## Why does a cross-bridge Kelvin resistor still read a resistance when the contact resistivity tends to zero?

I have a PtSi contact on p+ silicon. The window is a square of side $a$, and the diffusion extends past it by a misalignment margin $\delta$ on every side. I force a current $I$ from one diffusion arm into the metal and read the voltage between the metal and a second diffusion arm at right angles to the first. How does $R_k=V/I$ depend on $a$, $\delta$, the sheet resistance $R_s$ and the contact resistivity $\rho_c$? What remains of it as $\rho_c\to0$, and how does the remainder scale with $\delta$?

---

## Answer

With $W=a+2\delta$ and the transfer length $L_T=\sqrt{\rho_c/R_s}$,

$$\frac{R_k}{R_s}=F\!\left(\frac{a}{L_T},\frac{\delta}{a}\right),\qquad
\lim_{\rho_c\to0}R_k\simeq c\,R_s\left(\frac{\delta}{W}\right)^2\ (\delta\ll W),\qquad
c=\frac{\Gamma(1/4)^4}{16\pi^2}.$$

The coefficient is $c=$ 1.094. The remainder is the voltage of current that turns around the corner of the window inside the overlap.

### Premises and coordinates

1. The diffusion is a thin sheet of uniform resistance $R_s$ per square, also beneath the window. Its edges are insulating.
2. The metal, silicide included, is an equipotential, taken as $V=0$. The contact is ohmic: the current density from sheet to metal is $V/\rho_c$.
3. The window is centred in a square pad of side $W$. Both arms have width $W$ and are long enough to be treated as semi-infinite. The tap arm carries no net current.

Put the origin at the upper left corner of the window, which then occupies $0<x<a$, $-a<y<0$. The current arm extends to the left, with $-(a+\delta)<y<\delta$. The tap arm extends upward, with $-\delta<x<a+\delta$. The upper edge of the current arm and the left edge of the tap arm meet at the point $(-\delta,\delta)$.

### Step 1: the sheet equation and the scaling

The current per unit width in the sheet is $\mathbf K=-\nabla V/R_s$. Beneath the window the sheet loses current, so $\nabla\cdot\mathbf K=-V/\rho_c$. Elsewhere $\nabla\cdot\mathbf K=0$. Hence

$$\nabla^2V=\begin{cases}V/L_T^2&\text{in the window}\\0&\text{outside it}\end{cases}
\tag{1}$$

with $\partial_nV=0$ on the edges. Far along the current arm $-\partial_xV\to E$, where $E=IR_s/W$. Far along the tap arm $V\to V_t$, and $R_k=V_t/I$.

Let $v=V/(IR_s)$ and measure lengths in units of $a$. Then (1) becomes $\nabla^2v=(a/L_T)^2v$ in the unit window and $\nabla^2v=0$ outside. The geometry is fixed by $\delta/a$, and the incoming gradient becomes $a/W=1/(1+2\delta/a)$. No other parameter enters.

The solution is unique. The difference $u$ of two solutions carries no net current in either arm, so its gradient decays along both. Multiplying its equation by $u$ and integrating gives

$$\int|\nabla u|^2\,dA+\frac{1}{L_T^2}\int_{\rm window}u^2\,dA=0,$$

so $u=0$. Therefore $R_k/R_s=v_t$ is a function of $a/L_T$ and $\delta/a$ alone.

### Step 2: the limit of vanishing contact resistivity

**The potential is non-negative.** At a negative minimum in the window, (1) would give $\nabla^2V<0$, which is impossible at a minimum. Outside the window $V$ is harmonic, and the strong minimum principle, with its boundary form on insulating edges, excludes a negative minimum there as well. A minimum cannot be approached solely at the far end of the tap, because the average of $V$ across that arm does not depend on position: its second derivative vanishes by the insulating walls, and its first derivative is proportional to the net current, which is zero.

**The potential never increases when $\rho_c$ is lowered.** Take $\rho_1<\rho_2$ at the same $I$, with transfer lengths $L_1<L_2$, and let $u=V_2-V_1$. In the window

$$\nabla^2u=\frac{u}{L_2^2}-V_1\left(\frac1{L_1^2}-\frac1{L_2^2}\right).$$

At a negative minimum of $u$ the right side would be negative, so the same argument gives $u\ge0$. Thus $R_k$ never increases when $\rho_c$ is lowered, and since it is non-negative it has a limit, $R_{\min}$.

**In the limit the window is at zero potential.** All the current leaves through the window, so

$$\int_{\rm window}V\,dA=I\rho_c\to0 .$$

As $V\ge0$, its limit there is zero. Multiplying (1) by $V$ and a smooth cut-off function bounds $\int|\nabla V|^2dA$ on every bounded part of the sheet as $\rho_c\to0$. The limiting potential therefore has no jump at the window edge. It is harmonic outside the window and zero on its edge.

For $\delta>0$ this potential is positive in the surrounding diffusion, so its average across the tap, which equals $V_t$, is positive. For $\delta=0$ the zero-potential window spans the whole mouth of the tap, and $V_t=0$. The floor thus comes from the overlap. Its size remains to be found.

### Step 3: the region around the corner

Let $\delta\ll W$. On the scale $W$ the current arm ends on the left edge of the window, and its potential is $V=-Ex$. On the scale $\delta$ the upper left corner sees two quadrants:

- the window, $x>0$, $y<0$, with $V=0$ on its edges;
- the insulator, $x<-\delta$, $y>\delta$, with $\partial_nV=0$ on its edges.

The silicon fills the rest of the plane. The potential must approach $-Ex$ to the left and decay into the tap.

Write $z=x+iy$ and map the first quadrant of a complex variable $s$ onto this silicon region by the Schwarz–Christoffel formula

$$\frac{dz}{ds}=k\,\frac{\sqrt{s^4-1}}{s^2},\qquad z(1)=0,\quad k>0,
\tag{2}$$

with the root that behaves as $s^2$ at large $s$. The boundary pieces correspond as follows.

- For $s>1$, $dz/ds$ is real and positive: this is the top edge of the window.
- For $0<s<1$, the root is $i\sqrt{1-s^4}$: this is the left edge of the window.
- For $s=it$ with $t>1$, $dz/dt=ik\sqrt{t^4-1}/t^2$: this is the vertical wall of the tap.
- For $s=it$ with $0<t<1$, $dz/dt=k\sqrt{1-t^4}/t^2$: this is the horizontal upper edge of the current arm.

The insulating corner is the image of $s=i$, which fixes $k$. On the arc $s=e^{i\varphi}$ one has $s^4-1=2i\,e^{2i\varphi}\sin2\varphi$, so

$$dz=k\,(-1+i)\sqrt{\sin2\varphi}\;d\varphi .
\tag{3}$$

Integrating from $\varphi=0$ to $\pi/2$ must give $(-1+i)\delta$. Hence

$$\delta=kJ,\qquad J=\int_0^{\pi/2}\!\sqrt{\sin2\varphi}\,d\varphi=\frac{\sqrt\pi}{2}\,\frac{\Gamma(3/4)}{\Gamma(5/4)}=\frac{(2\pi)^{3/2}}{\Gamma(1/4)^2}.
\tag{4}$$

The last form uses $\Gamma(5/4)=\Gamma(1/4)/4$ and $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$. Numerically, $J=$ 1.198.

The required potential is

$$V=Ek\,\operatorname{Im}\left(-\frac1s\right).
\tag{5}$$

It is harmonic. It vanishes for real $s$, hence on the window. It is even under reflection in the imaginary $s$ axis, hence has zero normal derivative on the insulator. Its two far fields follow from (2).

**Current arm, $s\to0$.** Here $z=-ik/s+\text{const}+O(s^3)$. The constant is imaginary, because $z$ is imaginary for $0<s<1$. Taking the real part gives $x=-k\operatorname{Im}(-1/s)+O(s^3)$, so $V\to-Ex$, as required.

**Tap, $s\to\infty$.** Here $z=ks+d+O(s^{-3})$. The constant $d$ is real, because $z$ is real for $s>1$. The vertical wall $s=it$ lies at $x=-\delta$, so $d=-\delta$. With $x'=x+\delta$, the distance from that wall,

$$V\to Ek^2\,\frac{y}{x'^2+y^2}.
\tag{6}$$

This is a dipole field of strength proportional to $E\delta^2$.

### Step 4: from the corner to the voltage tap

On the scale $W$ the tap is the half-strip $0<x'<W$, $y>0$. It has insulating side walls and zero potential at the bottom, and (6) is its behaviour near the lower left corner. Adding the mirror images of the dipole in the two walls, at spacing $2W$, gives

$$V=Ek^2\sum_{n=-\infty}^{\infty}\frac{y}{(x'-2nW)^2+y^2}
=\frac{\pi Ek^2}{2W}\,\frac{\sinh(\pi y/W)}{\cosh(\pi y/W)-\cos(\pi x'/W)} .
\tag{7}$$

This function is even about both walls, vanishes at $y=0$ away from the corner, and stays bounded up the arm. For $y\gg W$ the last fraction tends to 1, so

$$V_t=\frac{\pi Ek^2}{2W}.
\tag{8}$$

Insert $E=IR_s/W$ and $k=\delta/J$:

$$\boxed{\,R_{\min}\simeq\frac{\pi}{2J^2}\,R_s\left(\frac{\delta}{W}\right)^2=\frac{\Gamma(1/4)^4}{16\pi^2}\,R_s\left(\frac{\delta}{W}\right)^2\,}
\tag{9}$$

One factor $\delta/W$ is the voltage dropped across the overlap, of order $E\delta=IR_s\delta/W$. The other is the fraction of the tap's width over which that voltage appears.

### Step 5: the factor by a second route

The factor $\pi/2$ can be obtained without the far field. In the corner problem let

$$M=\int_{-\delta}^{\infty}V(x,H)\,dx,\qquad H>\delta .$$

The insulating wall and the decay at large $x$ make $M$ linear in $H$. Since $M$ is bounded, it is constant.

Apply Green's identity to $V$ and the harmonic function $y$ in the region bounded by the line $y=H$, the tap wall, the top of the window and the diagonal from $(0,0)$ to $(-\delta,\delta)$. The wall and the window contribute nothing. With $n$ pointing out of the region, towards the current arm,

$$M=\int_{\rm diagonal}\left(\frac{V}{\sqrt2}+y\,\frac{\partial V}{\partial n}\right)dl .$$

By (3) the diagonal is the arc $s=e^{i\varphi}$. On it

- $dl=\sqrt2\,k\sqrt{\sin2\varphi}\,d\varphi$,
- $V=Ek\sin\varphi$,
- $\partial_nV\,dl=Ek\sin\varphi\,d\varphi$,
- $y=k\int_0^\varphi\sqrt{\sin2\varphi'}\,d\varphi'$.

Integrating the second term by parts gives

$$M=Ek^2\int_0^{\pi/2}(\sin\varphi+\cos\varphi)\sqrt{\sin2\varphi}\,d\varphi
=Ek^2\int_{-1}^{1}\sqrt{1-q^2}\,dq=\frac{\pi}{2}Ek^2,$$

where $q=\sin\varphi-\cos\varphi$ and $\sin2\varphi=1-q^2$. Dividing by the arm width gives $V_t=M/W$, in agreement with (8).

### Step 6: the order of the next terms

The other parts of the overlap enter at a higher order.

- At the lower left corner, the gap below the window disturbs the current arm. The slowest decaying disturbance compatible with a zero-potential edge and an insulating edge at right angles is a dipole, here of strength of order $E\delta^2$. At the upper corner, a distance of order $W$ away, its field is of order $E\delta^2/W^2$.
- The image terms in (7) produce a field of the same order at the upper left corner.
- At the right side of the tap, the field from (7) is of order $E\delta^2/W^2$. The gap there turns it into a dipole weaker than the original one by a factor of order $(\delta/W)^2$.
- Inside the gaps below and to the right of the window, one side is at zero potential and the other is insulating. The slowest mode decays as $e^{-\pi\ell/(2\delta)}$ with distance $\ell$ along the gap.

The matching therefore gives corrections to (9) of relative order $(\delta/W)^2$.

### What the floor does to an extracted contact resistivity

Suppose the contact resistivity is extracted as $\rho_{\rm app}=R_ka^2$. Since $R_k\ge R_{\min}$ by Step 2,

$$\rho_{\rm app}\ \ge\ R_{\min}a^2\simeq c\,R_s\,\delta^2\left(\frac aW\right)^2 .
\tag{10}$$

At fixed $\delta$, enlarging the window lowers $R_{\min}$, but the right side of (10) rises towards $cR_s\delta^2$. A larger window does not remove the error floor in resistivity. Reducing $\delta$ lowers it. Dividing (10) by $R_s$ shows that the extraction must overstate $\rho_c$ whenever $L_T<\sqrt c\,\delta\,a/W$, to the order of (9).

### Numerical illustration: PtSi on p+ silicon

Take a window of side $a=$ 2000 nm with a margin $\delta=$ 200 nm, so that $W=$ 2400 nm. For the model contact, assume a sheet resistance $R_s=$ 100 Ω per square and a contact resistivity $\rho_c=$ 10⁻⁸ Ω cm². Then $L_T=$ 100 nm, and the two arguments of $F$ are $a/L_T=$ 20 and $\delta/a=$ 0.100.

| Quantity | Value |
|---|---|
| Floor $R_{\min}$ from (9) | 0.760 Ω |
| Contact term $\rho_c/a^2$ | 0.250 Ω |
| Smallest apparent resistivity, $R_{\min}a^2$ | 3.04 × 10⁻⁸ Ω cm² |

For this model contact the floor alone exceeds $\rho_c/a^2$. To the leading order of (9), reading $R_ka^2$ as the contact resistivity overstates the assumed $\rho_c$ by a factor of at least 3.0.

Step 4 gives the floor (9), plotted here against the margin $\delta$ with $a=$ 2000 nm and $R_s=$ 100 Ω per square held fixed, beside the contact term for $\rho_c=$ 10⁻⁸ Ω cm². The floor vanishes at $\delta=0$, rises nearly quadratically and overtakes the contact term at a margin of about 106 nm.

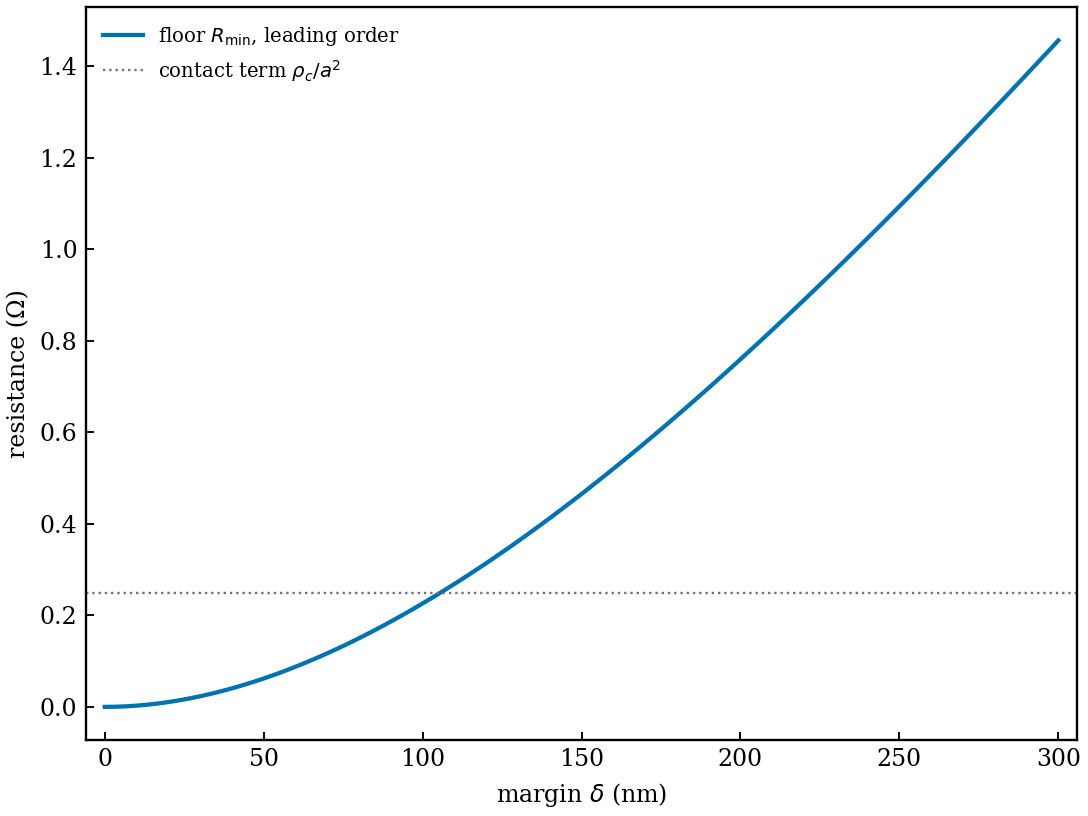

